# Centre-of-mass separation and reduced-mass scaling

## Premises and result

Two distinguishable particles with masses $m_1,m_2>0$ move in three dimensions. Their interaction $V(\mathbf r)$ is real and depends on $\mathbf r=\mathbf r_1-\mathbf r_2$ alone. Set

$$M=m_1+m_2,\qquad \mu=\frac{m_1m_2}{M},\qquad \mathbf R=\frac{m_1\mathbf r_1+m_2\mathbf r_2}{M},$$

$$\mathbf P=\mathbf p_1+\mathbf p_2,\qquad \mathbf p=\frac{m_2\mathbf p_1-m_1\mathbf p_2}{M}.$$

The claim is

$$H=\frac{\mathbf p_1^2}{2m_1}+\frac{\mathbf p_2^2}{2m_2}+V(\mathbf r)=\frac{\mathbf P^2}{2M}+h,\qquad h=\frac{\mathbf p^2}{2\mu}+V(\mathbf r).$$

Two interactions are treated, with strengths $\kappa,k>0$ that do not depend on the masses:

- Coulomb attraction, $V=-\kappa/r$: bound levels scale as $\mu$, and the Bohr radius as $1/\mu$.
- Harmonic attraction, $V=\tfrac12 kr^2$: $\omega=\sqrt{k/\mu}$ scales as $\mu^{-1/2}$.

For the Coulomb case the ground state of $h$ has

$$E_0=-\frac{\mu\kappa^2}{2\hbar^2},\qquad a=\frac{\hbar^2}{\mu\kappa}.$$

The binding energy is $E_b=-E_0$, counted at fixed $\mathbf P$ from the threshold $h=0$ of separated particles.

## Derivation A: change of variables in the wave equation

### A1. Kinetic energy

In the position representation $\mathbf p_i=-i\hbar\nabla_i$. The chain rule gives

$$\nabla_1=\frac{m_1}{M}\nabla_R+\nabla_r,\qquad \nabla_2=\frac{m_2}{M}\nabla_R-\nabla_r.$$

Square, divide by the masses and add:

$$\frac{\nabla_1^2}{m_1}+\frac{\nabla_2^2}{m_2}
=\frac{m_1+m_2}{M^2}\nabla_R^2+\left(\frac1{m_1}+\frac1{m_2}\right)\nabla_r^2+\left(\frac2M-\frac2M\right)\nabla_R\cdot\nabla_r .$$

The mixed term cancels. The first coefficient is $1/M$ and the second is $1/\mu$. Hence

$$H=-\frac{\hbar^2}{2M}\nabla_R^2-\frac{\hbar^2}{2\mu}\nabla_r^2+V(\mathbf r).$$

### A2. Probability and separation

For each Cartesian axis the map $(r_1,r_2)\mapsto(R,r)$ has determinant

$$\begin{vmatrix} m_1/M & m_2/M\\ 1&-1\end{vmatrix}=-1 .$$

So $d^3r_1\,d^3r_2=d^3R\,d^3r$, and $|\Psi|^2$ keeps its meaning as a joint probability density in the new variables. For a product $\Psi=\chi(\mathbf R)\varphi(\mathbf r)$ with both factors normalised, integration over $\mathbf R$ leaves $|\varphi(\mathbf r)|^2$ as the density of the separation.

A Fourier transform of $\Psi$ in $\mathbf R$ replaces $-i\hbar\nabla_R$ by a vector $\mathbf P$. At each $\mathbf P$ the energy equation becomes

$$\left[-\frac{\hbar^2}{2\mu}\nabla_r^2+V(\mathbf r)\right]\varphi=E\varphi,\qquad E_{\rm tot}=\frac{\mathbf P^2}{2M}+E .$$

The internal energy $E$ depends on the masses through $\mu$ alone. The plane wave in $\mathbf R$ is not normalisable; a normalisable state is a packet $\chi$ of such waves multiplied by the same $\varphi$.

### A3. Coulomb scaling

Put $\mathbf r=a\mathbf x$ and $\varphi(\mathbf r)=a^{-3/2}f(\mathbf x)$, which preserves the norm. Then

$$-\frac{\hbar^2}{2\mu a^2}\nabla_x^2f-\frac{\kappa}{a x}f=Ef .$$

Choose $a$ so that $\hbar^2/(\mu a^2)=\kappa/a$. This fixes $a=\hbar^2/(\mu\kappa)$, and the common energy is $\mu\kappa^2/\hbar^2$. Therefore

$$\left(-\tfrac12\nabla_x^2-\frac1x\right)f=\lambda f,\qquad E=\frac{\mu\kappa^2}{\hbar^2}\lambda .$$

The equation for $f$ contains no mass. Its eigenvalues $\lambda$ are fixed numbers, so $E\propto\mu$ level by level. Its eigenfunctions are fixed functions of $r/a$, so every length read from a given bound state scales as $1/\mu$.

### A4. The numbers $\lambda$

Write $f=(u(x)/x)\,Y_{lm}$ and $\lambda=-\gamma^2/2$ with $\gamma>0$:

$$u''=\left[\frac{l(l+1)}{x^2}-\frac2x+\gamma^2\right]u .$$

At the origin take $u\sim x^{l+1}$. The other behaviour, $u\sim x^{-l}$, is not normalisable for $l\ge1$; for $l=0$ it makes $f\sim1/x$, whose Laplacian contains a delta function that nothing in the equation balances.

With $u=x^{l+1}e^{-\gamma x}w$,

$$xw''+2(l+1-\gamma x)w'+2[1-\gamma(l+1)]w=0 .$$

Insert $w=\sum_j c_jx^j$ and collect the coefficient of $x^j$:

$$(j+1)(j+2l+2)\,c_{j+1}=2[\gamma(j+l+1)-1]\,c_j .$$

If the series does not end, $c_{j+1}/c_j$ approaches $2\gamma/j$. For any $g$ between $\gamma$ and $2\gamma$, $|w|$ then eventually exceeds a positive multiple of $e^{gx}$, and $u$ diverges. A normalisable $u$ requires the series to end at some $j=N$. This gives

$$\gamma=\frac1n,\qquad n=N+l+1=1,2,3,\dots,\qquad E_n=-\frac{\mu\kappa^2}{2\hbar^2n^2}.$$

The lowest level has $n=1$, $l=0$, $N=0$, with $u\propto xe^{-x}$. In physical units

$$\varphi_0(r)=\frac{e^{-r/a}}{\sqrt{\pi a^3}} .$$

The radial density $4\pi r^2|\varphi_0|^2$ has derivative proportional to $r(1-r/a)e^{-2r/a}$. The most probable separation is therefore $a$.

### A5. Harmonic scaling

The same substitution in $V=\tfrac12kr^2$ gives

$$-\frac{\hbar^2}{2\mu a_h^2}\nabla_x^2f+\tfrac12ka_h^2x^2f=Ef .$$

Equal coefficients require $a_h^4=\hbar^2/(\mu k)$. The common energy is $ka_h^2=\hbar\sqrt{k/\mu}=\hbar\omega$. Thus

$$\left(-\tfrac12\nabla_x^2+\tfrac12x^2\right)f=\lambda f,\qquad E=\hbar\omega\lambda .$$

This is a sum of three one-dimensional oscillators, so $\lambda=n_x+n_y+n_z+\tfrac32$ with non-negative integers. Every transition frequency is an integer multiple of $\omega$ and scales as $\mu^{-1/2}$. The length $a_h$ scales as $\mu^{-1/4}$.

## Derivation B: commutators, virial theorem and factorisation

### B1. Canonical pairs

Start from $[r_{1i},p_{1j}]=[r_{2i},p_{2j}]=i\hbar\delta_{ij}$, with operators of different particles commuting. From the definitions,

$$[r_i,p_j]=i\hbar\delta_{ij}\frac{m_2+m_1}{M}=i\hbar\delta_{ij},\qquad
[R_i,P_j]=i\hbar\delta_{ij}\frac{m_1+m_2}{M}=i\hbar\delta_{ij},$$

$$[r_i,P_j]=i\hbar\delta_{ij}(1-1)=0,\qquad
[R_i,p_j]=i\hbar\delta_{ij}\frac{m_1m_2-m_2m_1}{M^2}=0 .$$

The pairs $(\mathbf R,\mathbf P)$ and $(\mathbf r,\mathbf p)$ are independent canonical pairs. Inversion gives

$$\mathbf p_1=\frac{m_1}{M}\mathbf P+\mathbf p,\qquad \mathbf p_2=\frac{m_2}{M}\mathbf P-\mathbf p .$$

In the kinetic energy the cross terms are $+\mathbf P\cdot\mathbf p/M$ and $-\mathbf P\cdot\mathbf p/M$. What remains is

$$\frac{\mathbf p_1^2}{2m_1}+\frac{\mathbf p_2^2}{2m_2}
=\frac{m_1+m_2}{2M^2}\mathbf P^2+\frac12\left(\frac1{m_1}+\frac1{m_2}\right)\mathbf p^2
=\frac{\mathbf P^2}{2M}+\frac{\mathbf p^2}{2\mu}.$$

Since $\mathbf P$ commutes with $\mathbf r$ and $\mathbf p$, it commutes with $h$. Total energies are sums of a value of $\mathbf P^2/2M$ and a value of $h$.

### B2. How a level responds to $\mu$

Let $V$ be central and homogeneous of degree $\nu$, so that $\mathbf r\cdot\nabla V=\nu V$. The Coulomb case has $\nu=-1$, the harmonic case $\nu=2$. Write $T=\mathbf p^2/2\mu$.

Rotation symmetry lets $l$ and $m$ be fixed. In such a sector each bound level is simple, because the radial equation has one decaying solution up to a factor. Follow a level $E(\mu)$ with normalised state $\varphi$ at fixed interaction strength. The terms from $d\varphi/d\mu$ add to $E\,d\langle\varphi|\varphi\rangle/d\mu=0$, so

$$\frac{dE}{d\mu}=\left\langle\frac{\partial h}{\partial\mu}\right\rangle=-\frac{\langle\mathbf p^2\rangle}{2\mu^2}=-\frac{\langle T\rangle}{\mu}.$$

This is the Hellmann–Feynman theorem. Next,

$$[\mathbf r\cdot\mathbf p,h]=i\hbar\,(2T-\mathbf r\cdot\nabla V).$$

The expectation value of the left side vanishes in a bound eigenstate of $h$. Hence $2\langle T\rangle=\nu\langle V\rangle$, the virial theorem. With $E=\langle T\rangle+\langle V\rangle$,

$$\langle T\rangle=\frac{\nu}{\nu+2}E,\qquad
\frac{d\ln|E|}{d\ln\mu}=-\frac{\nu}{\nu+2}.$$

The logarithm is defined in both cases: $E=-\langle T\rangle<0$ for $\nu=-1$, and $E=2\langle T\rangle>0$ for $\nu=2$. Integration over $\mu$ gives

$$E\propto\mu\quad(\nu=-1),\qquad E\propto\mu^{-1/2}\quad(\nu=2).$$

In the harmonic case all levels carry the same factor, so all transition frequencies $(E'-E)/\hbar$ scale as $\mu^{-1/2}$.

In the Coulomb case $\langle V\rangle=2E$ yields $\langle1/r\rangle=-2E/\kappa\propto\mu$. The length $1/\langle1/r\rangle$ of each bound level therefore scales as $1/\mu$.

### B3. The Coulomb ground state

The scaling law leaves a constant to be found. Let $n_j=r_j/r$, let $b>0$ be a momentum, and define

$$A_j=p_j-ibn_j,\qquad A_j^\dagger=p_j+ibn_j .$$

Since $[n_j,p_j]$ summed over $j$ equals $i\hbar\nabla\cdot\mathbf n=2i\hbar/r$,

$$\sum_jA_j^\dagger A_j=\mathbf p^2+b^2+ib\sum_j[n_j,p_j]=\mathbf p^2+b^2-\frac{2\hbar b}{r}.$$

Divide by $2\mu$ and choose $b=\mu\kappa/\hbar$:

$$h=\frac1{2\mu}\sum_jA_j^\dagger A_j-\frac{b^2}{2\mu}.$$

The sum has a non-negative expectation value in every state, so $\langle h\rangle\ge-b^2/2\mu$. Equality requires $A_j\varphi=0$ for all $j$, that is

$$\nabla\varphi=-\frac b\hbar\,\mathbf n\,\varphi,\qquad \varphi\propto e^{-br/\hbar}.$$

This function is normalisable, so the bound is attained. Consequently

$$E_0=-\frac{b^2}{2\mu}=-\frac{\mu\kappa^2}{2\hbar^2},\qquad a=\frac\hbar b=\frac{\hbar^2}{\mu\kappa}.$$

### B4. The harmonic ground state

Use $A_j=p_j-i\mu\omega r_j$ with $\omega^2=k/\mu$. The commutator $[r_j,p_j]$ summed over $j$ is $3i\hbar$, so

$$h=\frac1{2\mu}\sum_jA_j^\dagger A_j+\tfrac32\hbar\omega .$$

The condition $A_j\varphi=0$ has the normalisable solution $\varphi\propto e^{-\mu\omega r^2/2\hbar}$. The ground energy is $\tfrac32\hbar\omega$, in agreement with A5.

## Application: electron–hole pair and positronium

**Model semiconductor.** An electron and a hole occupy isotropic parabolic bands and attract each other through a static relative permittivity $\varepsilon_r$. Their envelope function obeys the two-body equation with

$$\kappa=\frac{q_e^2}{4\pi\varepsilon_0\varepsilon_r},$$

where $q_e$ is the elementary charge and energies are counted from the band gap. The assumed parameters are an electron mass of 0.2 $m_e$, a hole mass of 0.3 $m_e$ and $\varepsilon_r=$ 10. Here $m_e$ is the free-electron mass.

1. The reduced mass is 0.120 $m_e$.
2. The binding energy is $E_b=\mu\kappa^2/2\hbar^2=$ 16.3 meV.
3. The Bohr radius is $a=\hbar^2/\mu\kappa=$ 4.41 nm.

**Hole held fixed.** Let the hole mass tend to infinity at unchanged $\kappa$. Then $\mu\to m_1$, where $m_1$ is the electron mass in the band. The ratio of the two binding energies is

$$\frac{E_b(m_2)}{E_b(\infty)}=\frac{\mu}{m_1}=\frac{m_2}{m_1+m_2}<1 .$$

A mobile hole lowers the binding energy and enlarges the radius by the inverse factor.

The binding energy $E_b$ of the model pair is plotted against the hole mass $m_2$, with the electron mass held at 0.2 $m_e$ and $\varepsilon_r=$ 10. It rises with $m_2$ and approaches the fixed-hole value of 27.2 meV from below. At the assumed hole mass of 0.3 $m_e$ it reaches 60 % of that limit.

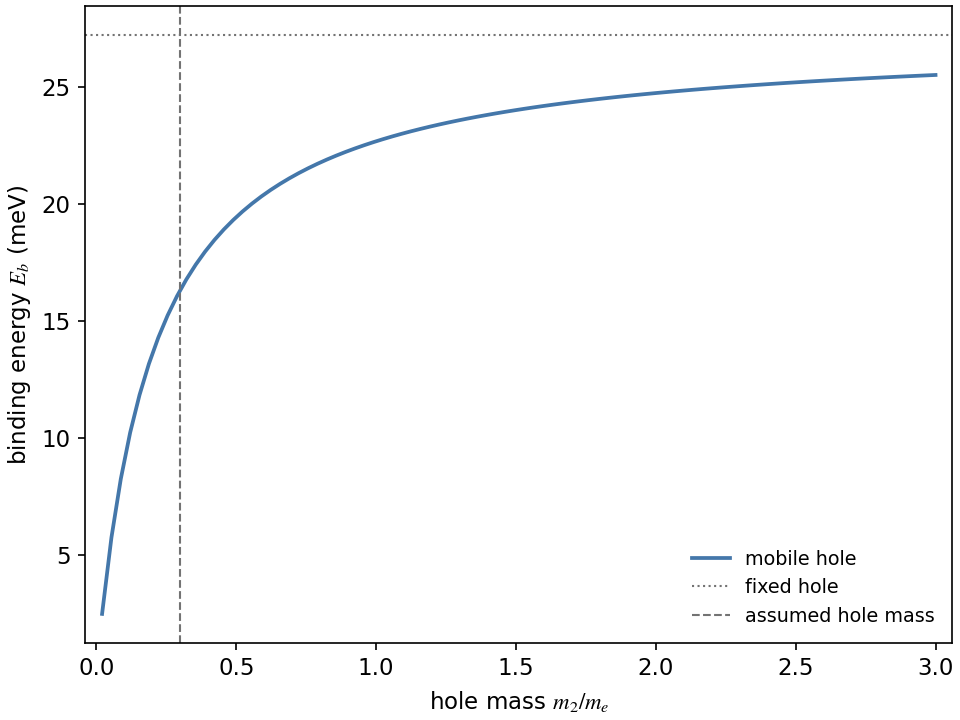

**Positronium.** Set both masses to $m_e$ and $\varepsilon_r=1$. Then $\mu=m_e/2$. Relative to an electron bound to a fixed unit charge, the binding energy is halved and the Bohr radius doubled:

$$E_b=\frac{m_e}{4\hbar^2}\left(\frac{q_e^2}{4\pi\varepsilon_0}\right)^2,\qquad
a=\frac{2\hbar^2}{m_e}\,\frac{4\pi\varepsilon_0}{q_e^2}.$$

| Two-body model | $\mu/m_e$ | $E_b$ (eV) | $a$ (nm) |
|---|---|---|---|
| Electron and mobile hole | 0.120 | 0.0163 | 4.41 |
| Electron and fixed hole | 0.2 | 0.0272 | 2.65 |
| Positronium | 0.500 | 6.80 | 0.106 |

The first two rows are results of the assumed semiconductor parameters. The positronium row follows from the Coulomb Hamiltonian and the fundamental constants; spin-dependent and annihilation terms are excluded from that Hamiltonian.

**Harmonic pair.** Model a silicon–hydrogen bond as two bodies of 28 amu and 1 amu joined by $V=\tfrac12k(r-r_0)^2$ in one dimension along the bond. The shift $r\to r-r_0$ leaves $p$ unchanged, so $\omega=\sqrt{k/\mu}$ holds here too. Replace the light mass by 2 amu at the same $k$. The frequency ratio is

$$\frac{\omega_{\rm D}}{\omega_{\rm H}}=\sqrt{\frac{\mu_{\rm H}}{\mu_{\rm D}}},$$

which equals 0.719. The force constant cancels.

## What each route assumes

**Both routes.**

- The kinetic energies are $\mathbf p_i^2/2m_i$, with constant masses.
- The interaction depends on $\mathbf r_1-\mathbf r_2$ alone, and no external field acts.
- The strengths $\kappa$ and $k$ stay fixed when the masses change.

**Derivation A.**

- States are wave functions of position, and the chain rule applies to them wherever $V$ is regular.
- The Coulomb radial function obeys the stated condition at the origin and is normalisable.
- The scaling step needs a potential for which one choice of length removes the mass from the equation. Both power laws meet this condition.
- The one-dimensional oscillator spectrum is taken as known.

**Derivation B.**

- The separation uses the canonical commutators and no chosen representation.
- Bound levels and their normalised states are differentiable in $\mu$.
- The bound states lie in the domains on which the commutator with $\mathbf r\cdot\mathbf p$ has zero expectation value.
- The virial step needs a homogeneous potential. It fixes the exponent of each bound level; the factorisation fixes the ground-state constant.

Derivation A obtains the exponents from a change of length and the constant from a terminating series. Derivation B obtains the exponents from two expectation-value theorems and the constant from an attained lower bound. Both give $E_0=-\mu\kappa^2/2\hbar^2$.